\section{Limits and scaling of the L\"owdin--Shull expansion for the Hooke atom}

\subsection{Model and dimensional analysis}

Two electrons of mass $m$ move in a three-dimensional isotropic parabolic well of frequency $\omega$ and repel each other with the potential $g/r_{12}$, where $g=e^2/(4\pi\varepsilon_0\varepsilon_r)$. The Hamiltonian is nonrelativistic and independent of spin. With $m=m_e$ and $\varepsilon_r=1$ this is the Hooke atom. With the effective mass of a single isotropic band and a constant permittivity it is a model of a semiconductor quantum dot.

The four constants $\hbar,m,\omega,g$ involve three dimensions and form one independent dimensionless group. With $a_\omega=\sqrt{\hbar/m\omega}$, $a_*=\hbar^2/mg$ and $E_*=mg^2/\hbar^2$, we choose it as
\begin{equation}
\lambda=\frac{g}{a_\omega\hbar\omega}=\frac{a_\omega}{a_*}=\sqrt{\frac{E_*}{\hbar\omega}}\;\propto\;\frac{m^{1/2}}{\varepsilon_r\,\omega^{1/2}} .
\end{equation}
Measuring lengths in $a_\omega$ and energies in $\hbar\omega$ gives
\begin{equation}
H=h(1)+h(2)+\frac{\lambda}{r_{12}},\qquad h=-\tfrac12\nabla^2+\tfrac12r^2 .
\end{equation}
Occupation numbers and the reduced energy $\mathcal E=E/\hbar\omega$ are therefore functions of $\lambda$. Small $\lambda$ is at once the limit of a stiff well, a light mass and strong screening; large $\lambda$ is the opposite limit of each. The setting $\omega=1/2$, in units of $E_*/\hbar$, is $\lambda=\sqrt2$.

The coordinates $\mathbf X=(\mathbf r_1+\mathbf r_2)/\sqrt2$ and $\mathbf x=(\mathbf r_1-\mathbf r_2)/\sqrt2$ separate $H$. With the $\mathbf X$ oscillator in its ground state, the reduced radial function of relative angular momentum $\Lambda$ obeys
\begin{equation}\label{eq:rel}
-\tfrac12u''+\left[\frac{x^2}{2}+\frac{\lambda}{\sqrt2\,x}+\frac{\Lambda(\Lambda+1)}{2x^2}\right]u=\left(\mathcal E-\tfrac32\right)u,\qquad u(0)=0 .
\end{equation}
Exchange reverses $\mathbf x$, so the singlet ground state has $\Lambda=0$ and the lowest triplet has $\Lambda=1$. Their separation in units of $\hbar\omega$ is called $\Delta$.

\subsection{The natural expansion}

The spatial factor of a real normalised singlet is a real symmetric Hilbert--Schmidt kernel. The spectral theorem gives real orthonormal orbitals $\phi_k$ and real amplitudes $c_k$ with
\begin{equation}\label{eq:ls}
\Psi(\mathbf r_1,\mathbf r_2)=\sum_kc_k\,\phi_k(\mathbf r_1)\phi_k(\mathbf r_2),\qquad \sum_kc_k^2=1 .
\end{equation}
The spin-summed one-particle density matrix is twice the square of this kernel. The $\phi_k$ are thus the natural orbitals, with occupations $n_k=2c_k^2$. Orthonormality removes the off-diagonal elements of $h$ from the energy:
\begin{equation}\label{eq:energy}
\mathcal E=2\sum_kc_k^2h_{kk}+\lambda\sum_{jk}c_jc_kK_{jk},\qquad
K_{jk}=\iint\frac{\phi_j(\mathbf r_1)\phi_k(\mathbf r_1)\,\phi_j(\mathbf r_2)\phi_k(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .
\end{equation}
For an eigenstate, projection of the Schr\"odinger equation on $\phi_k(\mathbf r_1)\phi_k(\mathbf r_2)$ gives
\begin{equation}\label{eq:stat}
(2h_{kk}-\mathcal E)\,c_k+\lambda\sum_jK_{kj}c_j=0 .
\end{equation}

A general two-fermion pure state has an antisymmetric coefficient matrix $A$ in an orthonormal spin-orbital basis, with $\mathrm{tr}\,AA^\dagger=1$ and density matrix $\gamma=2AA^\dagger$. Let $v$ be a unit eigenvector of $\gamma$ with eigenvalue $n>0$, and put $w=\sqrt{2/n}\,Av^*$. Antisymmetry gives $v^\dagger w=0$ and $A^\dagger A=(AA^\dagger)^*$, so $w$ is a second unit eigenvector with the same eigenvalue. The same map sends $w$ to $-v$, and the pair closes. Repeating this in the orthogonal complement yields
\begin{equation}
A=\sum_a\sqrt{n_a/2}\,\bigl(w_av_a^{T}-v_aw_a^{T}\bigr),\qquad \sum_an_a=1 .
\end{equation}
The state is a sum of $2\times2$ determinants over disjoint pairs, and every nonzero spin-orbital occupation has even degeneracy at any $\lambda$. For a triplet the construction applies to the antisymmetric spatial factor itself. For the singlet the pairs are $\phi_k\!\uparrow,\phi_k\!\downarrow$, each member having occupation $c_k^2$.

The ground state is rotationally invariant, so its natural orbitals are radial functions times real spherical harmonics $Y_{l\mu}$. We write the amplitudes as $c_{\nu l}$, each $(2l+1)$-fold degenerate, with $\nu=0,1,\dots$ in order of decreasing modulus. We set $c_0\equiv c_{00}>0$, $n_0=2c_0^2$ and $L=l+\tfrac12$.

\subsection{Weak coupling}

At $\lambda=0$ the $s$ states $|p\rangle$ of Eq.~\eqref{eq:rel} are Laguerre functions with excitation energies $2p$. The integral $\int_0^\infty e^{-t}L_p^{(1/2)}(t)\,dt=a_p$ gives the couplings
\begin{equation}
V_p^2=\Bigl|\Bigl\langle p\Bigl|\frac1{\sqrt2\,x}\Bigr|0\Bigr\rangle\Bigr|^2=\frac2\pi\,\frac{a_p}{2p+1},\qquad a_p=4^{-p}\binom{2p}{p} .
\end{equation}
The first-order energy is $\lambda V_0$ and the second-order energy is $-\lambda^2\sum_{p\ge1}V_p^2/2p$. Integrating $\sum_{p\ge1}a_pt^{2p}=(1-t^2)^{-1/2}-1$ from $0$ to $1$ against $1/t$ and against $1$ gives $\sum_{p\ge1}a_p/2p=\ln2$ and $\sum_{p\ge1}a_p/(2p+1)=\pi/2-1$. By partial fractions,
\begin{equation}\label{eq:Eweak}
\mathcal E=3+\sqrt{\frac2\pi}\,\lambda-\frac2\pi\Bigl(1+\ln2-\frac\pi2\Bigr)\lambda^2+O(\lambda^3).
\end{equation}
In physical units the three terms scale as $\hbar\omega$, $\sqrt{E_*\hbar\omega}$ and $E_*$. The third, $-0.0779\,E_*$, is independent of the confinement. In the lowest $\Lambda=1$ state the mean of $1/(\sqrt2x)$ is $\tfrac23V_0$, so that
\begin{equation}\label{eq:gapweak}
\Delta=1-\tfrac13\sqrt{2/\pi}\,\lambda+O(\lambda^2).
\end{equation}

For fixed $k\ne0$, Eq.~\eqref{eq:stat} gives to first order
\begin{equation}\label{eq:sign}
c_k\simeq-\frac{\lambda K_{k0}}{2h_{kk}-3},
\end{equation}
with the orbitals taken in the limit $\lambda\to0$. The Coulomb kernel is positive definite, so $K_{k0}>0$. Orthogonality to the oscillator ground state implies $h_{kk}\ge\tfrac52$. These amplitudes are therefore negative, and their occupations scale as $\lambda^2\propto1/\omega$.

To sum them, note that the first-order wave function contains $|p\rangle$ with weight $\lambda^2V_p^2/4p^2$. This state has $2p$ quanta of the relative mode, whose creation operators are differences of those of the two particles divided by $\sqrt2$. All quanta belong to a specified particle with probability $4^{-p}$. These two components lie in the first row and column of the coefficient matrix and, to this order, rotate $\phi_0$ without depleting it. The remaining components give
\begin{equation}\label{eq:nweak}
n_0=2-2D\lambda^2+O(\lambda^3),\qquad D=\sum_{p\ge1}\frac{V_p^2}{4p^2}\bigl(1-2\cdot4^{-p}\bigr)=0.0173 .
\end{equation}

\subsection{Strong coupling}

For $\Lambda=0$ the potential in Eq.~\eqref{eq:rel} has its minimum at $x_0=(\lambda/\sqrt2)^{1/3}$, which corresponds to the electron separation $d=\sqrt2\,x_0=(2\lambda)^{1/3}$. With $y=x-x_0$ the potential is
\begin{equation}
\tfrac32x_0^2+\tfrac32y^2-\frac{y^3}{x_0}+\frac{y^4}{x_0^2}-\dots
\end{equation}
The vibration has frequency $\Omega=\sqrt3$. The quartic term in first order adds $3/(4\Omega^2x_0^2)$, and the cubic term in second order adds $-11/(8\Omega^4x_0^2)$. Their sum is $7/(72x_0^2)$, and the asymptotic expansion reads
\begin{equation}\label{eq:Estrong}
\mathcal E=\tfrac34d^2+\frac{3+\sqrt3}{2}+\frac{7}{36d^2}+O(d^{-4}).
\end{equation}
In physical units the first term is $\tfrac34(4mg^2\omega^2)^{1/3}$, which contains no $\hbar$. The next two scale as $\omega$ and $\omega^{4/3}$.

The triplet has the additional potential $1/x^2$. Its mean is $x_0^{-2}\bigl(1-2\langle y\rangle/x_0+3\langle y^2\rangle/x_0^2+\dots\bigr)$, where $\langle y^2\rangle=1/(2\sqrt3)$ and the vanishing of the mean force gives $\langle y\rangle=\langle y^2\rangle/x_0$. Its slope is of order $x_0^{-3}$, so its second-order effect is of order $x_0^{-6}$. Hence
\begin{equation}\label{eq:gapstrong}
\Delta=\frac2{d^2}+\frac{2}{\sqrt3\,d^4}+O(d^{-6}).
\end{equation}

For the amplitudes, write $r_i=d/2+\xi_i$ and let $\theta$ be the angle between $\mathbf r_1$ and $-\mathbf r_2$. For $\xi_i$ and $\theta d$ of order one, the leading wave function $\exp(-X^2/2-\sqrt3\,y^2/2)$ factorises:
\begin{equation}
\Psi\propto\exp\Bigl[-\tfrac14(\xi_1-\xi_2)^2-\tfrac{\sqrt3}{4}(\xi_1+\xi_2)^2\Bigr]\exp\Bigl[-\frac{d^2\theta^2}{16}\Bigr].
\end{equation}
Mehler's formula for oscillator functions $\chi_\nu$ of frequency $\sigma$ and $|t|<1$ is
\begin{equation}
\sum_\nu t^\nu\chi_\nu(\xi_1)\chi_\nu(\xi_2)\propto\exp\Bigl[-\frac\sigma4\,\frac{1+t}{1-t}(\xi_1-\xi_2)^2-\frac\sigma4\,\frac{1-t}{1+t}(\xi_1+\xi_2)^2\Bigr].
\end{equation}
It matches the radial factor for $\sigma=3^{1/4}$ and $t=-q$, where $q=(\sigma-1)/(\sigma+1)=0.136$. For the angular factor, $P_l(-\cos\theta)\simeq(-1)^lJ_0(L\theta)$ turns the Legendre projection into the Hankel transform of a Gaussian, proportional to $(-1)^l\exp(-4L^2/d^2)$. Normalising with $\sum_l(2l+1)\to\int2L\,dL$ gives, at leading order for fixed $\nu$ and $L$ up to order $d$,
\begin{equation}\label{eq:cstrong}
c_{\nu l}\simeq(-1)^{\nu+l}\,\frac{\sqrt{8(1-q^2)}}{d}\,q^\nu e^{-4L^2/d^2},\qquad n_0\simeq\frac{16(1-q^2)}{d^2}.
\end{equation}
The moduli are flat in $l$ for $L\ll d$ and have fallen by a factor $e$ at $L=d/2$. The effective number of natural orbitals is
\begin{equation}
\Bigl(\sum_kc_k^4\Bigr)^{-1}\simeq\frac{1+q^2}{1-q^2}\,\frac{d^2}{4}\;\propto\;\omega^{-1/3}.
\end{equation}
Since $q$ is independent of $\lambda$, this growth comes from the angular channels.

\subsection{Amplitudes at $\omega=1/2$}

At $\lambda=\sqrt2$, substitution shows that the nodeless function $u=x(1+x)e^{-x^2/2}$ solves Eq.~\eqref{eq:rel} with $\Lambda=0$ and $\mathcal E=4$. The ground state is
\begin{equation}\label{eq:psi}
\Psi=\mathcal N\Bigl(1+\frac{r_{12}}{\sqrt2}\Bigr)\pi^{-3/2}e^{-(r_1^2+r_2^2)/2},\qquad \mathcal N^{-2}=\frac52+\frac4{\sqrt\pi}.
\end{equation}
The interaction term of Eq.~\eqref{eq:energy} is $\langle1/x\rangle=\mathcal N^2(2+4/\sqrt\pi)=0.8949$, which leaves $3.105$ for the one-body term.

The eigenfunctions $|\nu l\mu\rangle$ of $h$, with radial parts positive near the origin, have the form factors
\begin{equation}
\langle\nu l\mu|e^{i\mathbf Q\cdot\mathbf r}|000\rangle=i^l\sqrt{\frac{4\pi}{b_{\nu l}}}\Bigl(\frac Q{\sqrt2}\Bigr)^{2\nu+l}e^{-Q^2/4}\,Y_{l\mu}(\hat{\mathbf Q}),\qquad b_{\nu l}=2^\nu\nu!\,(2\nu+2l+1)!! .
\end{equation}
The Fourier transform of $r_{12}$ is $-8\pi/Q^4$ for $Q\neq0$. Integration over $\mathbf Q$ gives the coefficient matrix of $\Psi$ in each channel $(l,\mu)$:
\begin{equation}\label{eq:C}
C^{(l)}_{\nu\nu'}=\mathcal N\Bigl[\delta_{p0}-\frac{\Gamma(p-\frac12)}{\pi\sqrt{b_{\nu l}b_{\nu'l}}}\Bigr],\qquad p=\nu+\nu'+l .
\end{equation}
The integral converges for $p\ge1$, and the case $p=0$ follows from the Gaussian mean $\langle r_{12}\rangle=2\sqrt{2/\pi}$. The eigenvalues of $C^{(l)}$ are the $c_{\nu l}$.

With the orbital $|000\rangle$ removed, the numbers $\Gamma(p-\frac12)=\int_0^\infty t^{\nu+\nu'}t^{l-3/2}e^{-t}dt$ form positive definite moment matrices. The kernel $\Psi$ is thus nonpositive on the complement of that orbital, while $C^{(0)}_{00}>0$. One amplitude is positive and no other is. This is the sign pattern of Eq.~\eqref{eq:sign}, whereas Eq.~\eqref{eq:cstrong} alternates.

\subsection{Small and large angular momentum}

Let $W_l=(2l+1)\sum_\nu c_{\nu l}^2$ be the weight of a partial wave in Eq.~\eqref{eq:psi}. With $r_{1,2}=s\,e^{\pm t/2}$, the coefficient of the Legendre polynomial $P_l$ of the interelectronic angle in $r_{12}$ is
\begin{equation}
f_l=-\frac{s\,e^{-L|t|}}{L^2-1}\bigl(L\sinh|t|+\cosh t\bigr).
\end{equation}
For $l\ge1$, $W_l$ is the Gaussian mean of $\mathcal N^2f_l^2/4L$. Using $dr_1dr_2=s\,ds\,dt$ and integrating over $s$ gives
\begin{equation}\label{eq:W}
W_l=\frac{3\mathcal N^2\,I(L)}{2\pi L(L^2-1)^2},\qquad I(L)=\int_0^\infty e^{-2Lt}\,\frac{(L\sinh t+\cosh t)^2}{\cosh^4t}\,dt .
\end{equation}
The factor multiplying the exponential is the derivative of $T+LT^2+L^2T^3/3$, with $T=\tanh t$. Expansion in $t$ and termwise integration (Watson's lemma) give $I=5/(4L)-5/(2L^3)+115/(8L^5)+\dots$. The relative correction of order $L^{-2}$ cancels against that of $(L^2-1)^{-2}$, leaving
\begin{equation}\label{eq:Wasym}
W_l=\frac{15\mathcal N^2}{8\pi L^6}\Bigl[1+\frac{21}{2L^4}+O(L^{-6})\Bigr].
\end{equation}
The correction equals the leading term at $L=(21/2)^{1/4}=1.80$, which places the crossover to the power law between $l=1$ and $l=2$. Truncating Eq.~\eqref{eq:ls} at a large $l_{\max}$ discards the weight $3\mathcal N^2/[8\pi(l_{\max}+1)^5]$ at leading order.

Table~\ref{tab:amp} lists the low channels. The second $s$ amplitude is $c_{10}=-0.0354$.

\begin{table}[ht]
\centering
\caption{Ground state at $\omega=1/2$. The amplitudes and $W_0$ come from Eq.~\eqref{eq:C} with 20 radial functions, the other weights from Eq.~\eqref{eq:W}. The last column divides $W_l$ by the leading term of Eq.~\eqref{eq:Wasym}.}
\label{tab:amp}
\begin{tabular}{ccccc}
\hline
$l$ & $c_{0l}$ & $2c_{0l}^2$ & $W_l$ & ratio\\
\hline
0 & $0.98706$ & $1.94858$ & $0.97556$ & --\\
1 & $-0.08874$ & $0.01575$ & $0.02376$ & $2.16$\\
2 & $-0.01065$ & $0.000227$ & $0.000591$ & $1.15$\\
3 & $-0.00305$ & $0.000019$ & $0.000071$ & $1.05$\\
\hline
\end{tabular}
\end{table}

\subsection{Crossovers and numbers}

For the model dot we assume $m=0.2\,m_e$ and $\varepsilon_r=12$, which give $E_*=37.8$~meV and $a_*=3.18$~nm. At $\omega=1/2$ this model has $\hbar\omega=18.9$~meV, $a_\omega=4.49$~nm and $E=2E_*=75.6$~meV. The Hooke atom proper has $E=54.4$~eV and the same occupations.

We define the energy crossover as the point in $1<\lambda<2$ where the truncated series \eqref{eq:Eweak} and \eqref{eq:Estrong} agree. For $\Delta$ and $n_0$ we use the coupling at which each has half its value at $\lambda=0$. This is estimated from the weak side by Eqs.~\eqref{eq:gapweak} and \eqref{eq:nweak}, and from the strong side by the leading terms of Eqs.~\eqref{eq:gapstrong} and \eqref{eq:cstrong}. Table~\ref{tab:cross} collects the results.

\begin{table}[ht]
\centering
\caption{Crossover estimates from the truncated expansions. The last column refers to the model dot.}
\label{tab:cross}
\begin{tabular}{lccc}
\hline
criterion & $\lambda$ & $\hbar\omega/E_*$ & $\hbar\omega$ (meV)\\
\hline
energy series agree & $1.52$ & $0.4313$ & $16.3$\\
$\Delta=1/2$, weak side & $1.88$ & $0.2829$ & $10.7$\\
$\Delta=1/2$, strong side & $4$ & $0.0625$ & $2.36$\\
$n_0=1$, weak side & $5.37$ & $0.0346$ & $1.31$\\
$n_0=1$, strong side & $31.1$ & $0.0010$ & $0.0390$\\
\hline
\end{tabular}
\end{table}

The setting $\lambda=1.41$ lies below all five estimates and within a tenth of the first. There the weak and strong energy series give $3.973$ and $3.963$, both within one per cent of $\mathcal E=4$.

Over what range of coupling do the two energy series stay together? The figure shows the truncated series \eqref{eq:Eweak} and \eqref{eq:Estrong} against $\lambda$, with the exact value $\mathcal E=4$ at $\lambda=\sqrt2$: they run close to each other throughout $1<\lambda<2$ and cross at a shallow angle at $\lambda=1.52$. They part at small $\lambda$, where the $d^{-2}$ term turns the strong-coupling series upward, away from the limit $\mathcal E=3$, and at large $\lambda$, where the negative $\lambda^2$ term pulls the weak-coupling series below the other.

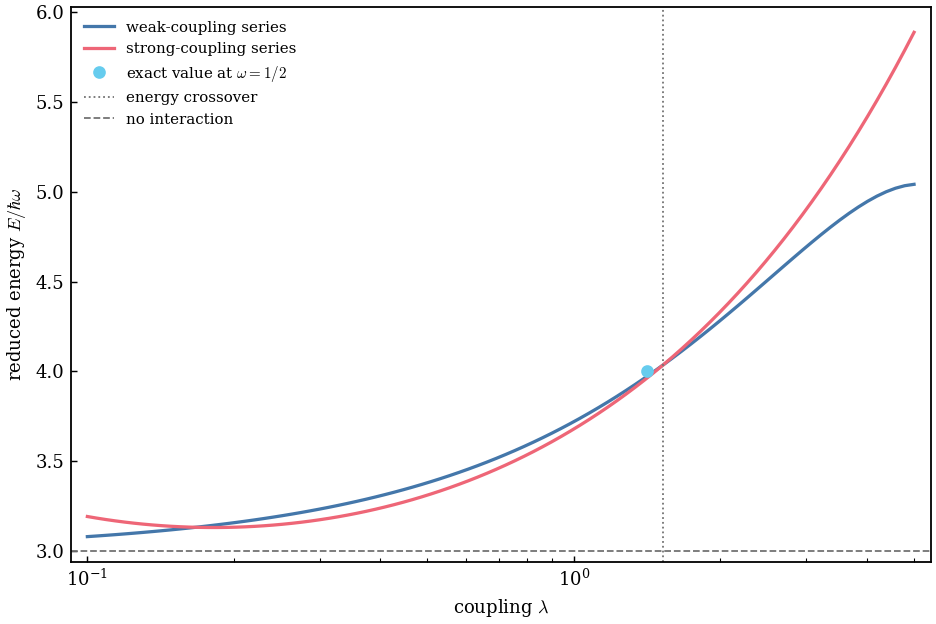

Three-point finite differences for Eq.~\eqref{eq:rel}, with step $0.06$ and $u=0$ at $x=6.06$, give $\Delta=0.72$, or $14$~meV in the model dot. Equation~\eqref{eq:gapweak} gives $0.62$ and Eq.~\eqref{eq:gapstrong} gives $1.29$, so the weak-coupling form is the closer one.

The leading occupation is $n_0=1.949$, against $1.931$ from Eq.~\eqref{eq:nweak}. The strong-coupling form of $n_0$ in Eq.~\eqref{eq:cstrong} violates the bound $n_0\le2$ for $\lambda<11.0$ and gives $7.85$ here. At $\omega=1/2$ the strong-coupling series thus reproduces the energy to one per cent while the natural expansion is still of the weak-coupling kind, with $97.4$ per cent of the norm in its single positive term.